Edge relaxation of a SiGe strip on a wide Si mesa

PROBLEM

A SiGe film of thickness h = 20 nm covers the flat top of a long Si(001) mesa of width 2l = 2000 nm. The strip runs along [010]. I put x across it, along [100], with x = 0 on the centre line and the free edges at x = ±l. The y axis runs along the strip and z is the surface normal. The film is coherent with the mesa and holds no misfit dislocations.

Strain is counted from the film's own stress-free lattice, and tension is positive. Far from any edge the film has the strain f in both in-plane directions. I use an assumed f = −0.8 percent, so the film is compressed.

The elastic model has four premises.

1. The film displacement u(x) along x is measured from the coherent position and is uniform through h. The film does not bend, and its top is free, so σz = 0 in it.
2. The strip is long, so nothing depends on y and there is no displacement along y. Hence εy = f everywhere.
3. The Si directly below the film yields in shear down to an assumed depth d = 40 nm. Its top moves with the film, its bottom is fixed, and its shear energy is the one energy counted in it.
4. The film is assumed to have the C11 and C12 of Si.

Elastic constants of Si (compiled values, Oses 2018):

C11 = 165.64 GPa
C12 = 63.94 GPa
C44 = 79.51 GPa

Wanted:

(a) the edge-transfer length L and the ratio s = l/L;
(b) the strain at the edge, and the distance from the edge at which σx comes within 1 percent of its coherent value;
(c) the fraction of the coherent strain energy that the film loses, and the fraction that film and Si lose together;
(d) the energy released per length of edge;
(e) the mesa width at which the film loses 2 percent of its coherent energy.

SOLUTION

Step 1. Film stiffness with a free top

In cube axes, σz = C12(εx + εy) + C11 εz = 0 gives

εz = −(C12/C11)(εx + εy).

I put this into σx = C11 εx + C12(εy + εz) and get

σx = A εx + B εy, with A = C11 − C12²/C11 and B = C12 − C12²/C11.

By symmetry σy = B εx + A εy. The ratio of the two stiffnesses is

β = B/A = C12/(C11 + C12).

With the data:

A = 165.64 GPa − (63.94 GPa)²/(165.64 GPa) = 141 GPa
B = 63.94 GPa − (63.94 GPa)²/(165.64 GPa) = 39.3 GPa
β = 0.279

Step 2. Force balance and L

The strain across the strip is εx = f + du/dx. The sheared Si pulls back on the film with the traction C44 u/d. Balance of forces on a film slice of width dx reads

h dσx/dx = C44 u/d.

Since εy = f is constant, dσx/dx = A d²u/dx², and therefore

d²u/dx² = u/L², with L = √(A h d/C44).

The numbers for (a) are

L = √(141 GPa × 20 nm × 40 nm / 79.51 GPa) = 37.7 nm
s = (1000 nm)/(37.7 nm) = 26.6

Step 3. Strain and stress profiles

The mesa is symmetric about x = 0, so u is odd and u = U sinh(x/L). A free edge carries no σx:

A(f + du/dx) + B f = 0 at x = l, so du/dx = −(1 + β) f there.

This fixes U. With the short form c(x) = cosh(x/L)/cosh(s), I have

u = −(1 + β) f L sinh(x/L)/cosh(s)
εx = f [1 − (1 + β) c(x)]
σx = (A + B) f [1 − c(x)]

The factor 1 − c(x) thus belongs to the stress σx. The strain εx does not stop at zero at the edge, because the film is still held at εy = f along the strip and responds to that sideways. At x = l, c = 1 and

εx(l) = −β f = −0.279 × (−0.8 percent) = 0.223 percent.

The edge of this compressed film is stretched across the strip, relative to its own lattice. The stress along the strip remains:

σy(l) = A(1 − β²) f = −1.04 GPa,

against a coherent stress (A + B) f = −1.44 GPa.

For the width of the edge zone I measure δ = l − x from the edge. When both s and x/L are large, each cosh is half a growing exponential, and c = exp(−δ/L). Setting c equal to 1 percent gives

δ = L ln(1/c) = 37.7 nm × 4.61 = 173 nm.

Inverting the full cosh profile gives the same δ to the figures printed. This completes (b).

Step 4. Energy of the film

Per area of film the strain energy is

w = (h/2)[A(εx² + εy²) + 2B εx εy].

Completing the square separates what the edges can release from what they cannot:

w = (hA/2)[(εx + β εy)² + (1 − β²) εy²].

From Step 3, εx + β εy = (1 + β) f (1 − c), while εy = f. In the coherent state c = 0, and the two terms add up to

w0 = A(1 + β) f² h.

Dividing, I find

w/w0 = (1 − β)/2 + [(1 + β)/2](1 − c)².

The first term is fixed by εy = f. The second needs the mean of (1 − c)² over the strip. The two means required are

⟨c⟩ = tanh(s)/s
⟨c²⟩ = tanh(s)/(2s) + sech²(s)/2

so that

φ(s) = ⟨(1 − c)²⟩ = 1 − 3 tanh(s)/(2s) + sech²(s)/2.

The mean film energy, relative to the coherent one, is

R_film = (1 − β)/2 + [(1 + β)/2] φ(s).

Step 5. Energy in the sheared Si

The Si layer stores C44 u²/(2d) per area. I insert u and use C44 L²/d = A h. The mean of sinh²(x/L)/cosh²(s) is

ψ(s) = tanh(s)/(2s) − sech²(s)/2,

and the stored energy relative to w0 is

R_Si = [(1 + β)/2] ψ(s).

The sech² terms cancel in the sum φ + ψ = 1 − tanh(s)/s, and film and Si together have

R_total = 1 − [(1 + β)/2] tanh(s)/s.

Step 6. Numbers for the wide mesa

With s = 26.6:

φ = 0.9435
R_film = 0.9639
R_Si = 0.0120
R_total = 0.9759

For (c), the film loses 3.61 percent of its coherent energy. Film and Si together lose 2.41 percent. The difference, 1.20 percent, has moved from the film into the sheared Si.

For large s, tanh(s) goes to 1 and sech²(s) to 0, which leaves

1 − R_film = 3(1 + β)/(4s)
1 − R_total = (1 + β)/(2s).

In this limit one third of the energy that leaves the film is stored in the Si, and two thirds are released. At the present s these short forms reproduce the full ones to the figures printed.

Step 7. Energy per length of edge

The coherent energy per area is, with 1 GPa nm = 1 J/m²,

w0 = 141 GPa × (1 + 0.279) × (−0.8 percent)² × 20 nm = 0.231 J/m².

One edge accounts for the loss over one half-width l. I multiply the short forms by w0 l and use s = l/L. The width cancels:

loss of the film per edge = (3/4)(1 + β) L w0 = 8.33 × 10⁻⁹ J/m = 52.0 eV/nm
release by film and Si per edge = (1/2)(1 + β) L w0 = 5.55 × 10⁻⁹ J/m = 34.7 eV/nm

The second line answers (d). A wider mesa adds coherent area in the middle and leaves these edge energies unchanged.

Step 8. Mesa width for a prescribed loss

Let η be the prescribed fractional loss of the film. The wide form 1 − R_film = 3(1 + β)L/(4l) gives

2l = 3(1 + β)L/(2η) = 3 × (1 + 0.279) × 37.7 nm / (2 × 2 percent) = 3610 nm.

Solving the full expression for R_film numerically returns the same width to the figures printed. This is (e).

Step 9. The opposite limit as a check on the formula

For s much less than 1, I expand both cosh functions to second order:

1 − c = (s² − x²/L²)/2.

The mean of its square over the strip is φ = 2s⁴/15 to leading order. The film energy then becomes

R_film = (1 − β)/2 + (1 + β)s⁴/15.

So the part of the energy tied to σx vanishes as s⁴, while the film keeps the fraction (1 − β)/2 = 0.361, because the long direction stays coherent. To the same leading order ψ = s²/3, so the Si holds R_Si = (1 + β)s²/6.

The mesa width 2l is varied on a logarithmic axis at fixed h = 20 nm and d = 40 nm, and the curves show the mean energies of the film, the sheared Si and both together, relative to the coherent film energy. With increasing width the film energy climbs from the narrow-strip limit (1 − β)/2 towards its coherent value. The Si share is small at both ends and has a maximum in between.

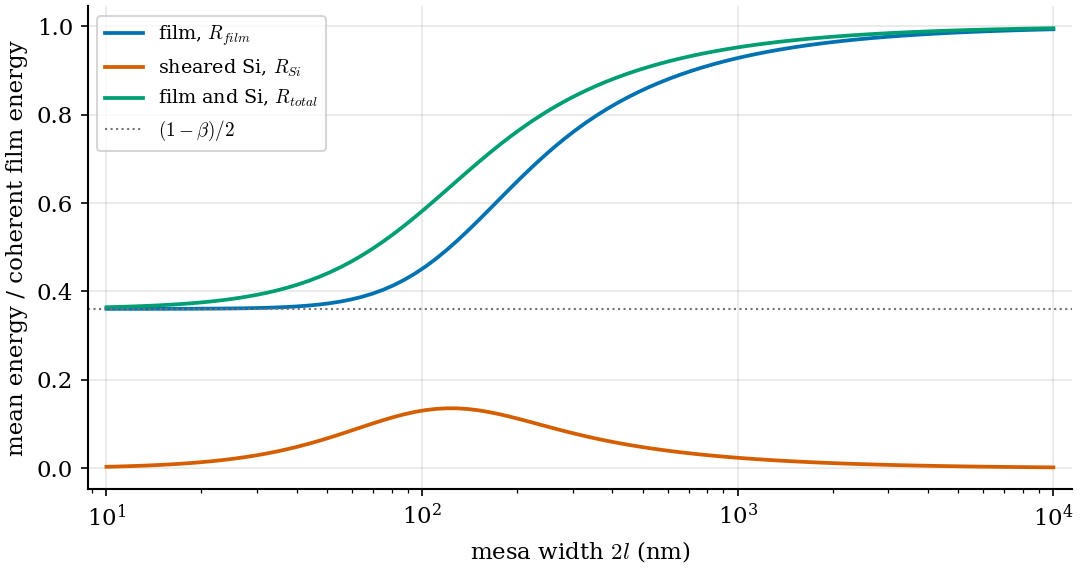

RESULTS

(a) L = 37.7 nm, s = 26.6
(b) εx(l) = 0.223 percent, δ = 173 nm
(c) film: 3.61 percent lost; film and Si together: 2.41 percent lost
(d) 34.7 eV/nm released per edge
(e) 2l = 3610 nm

These are results of the model with the assumed f, d and film stiffness. The fractions in (c) do not depend on f, since every energy in the model scales as f². The depth d enters through L, so at fixed h the wide-mesa losses scale as √d.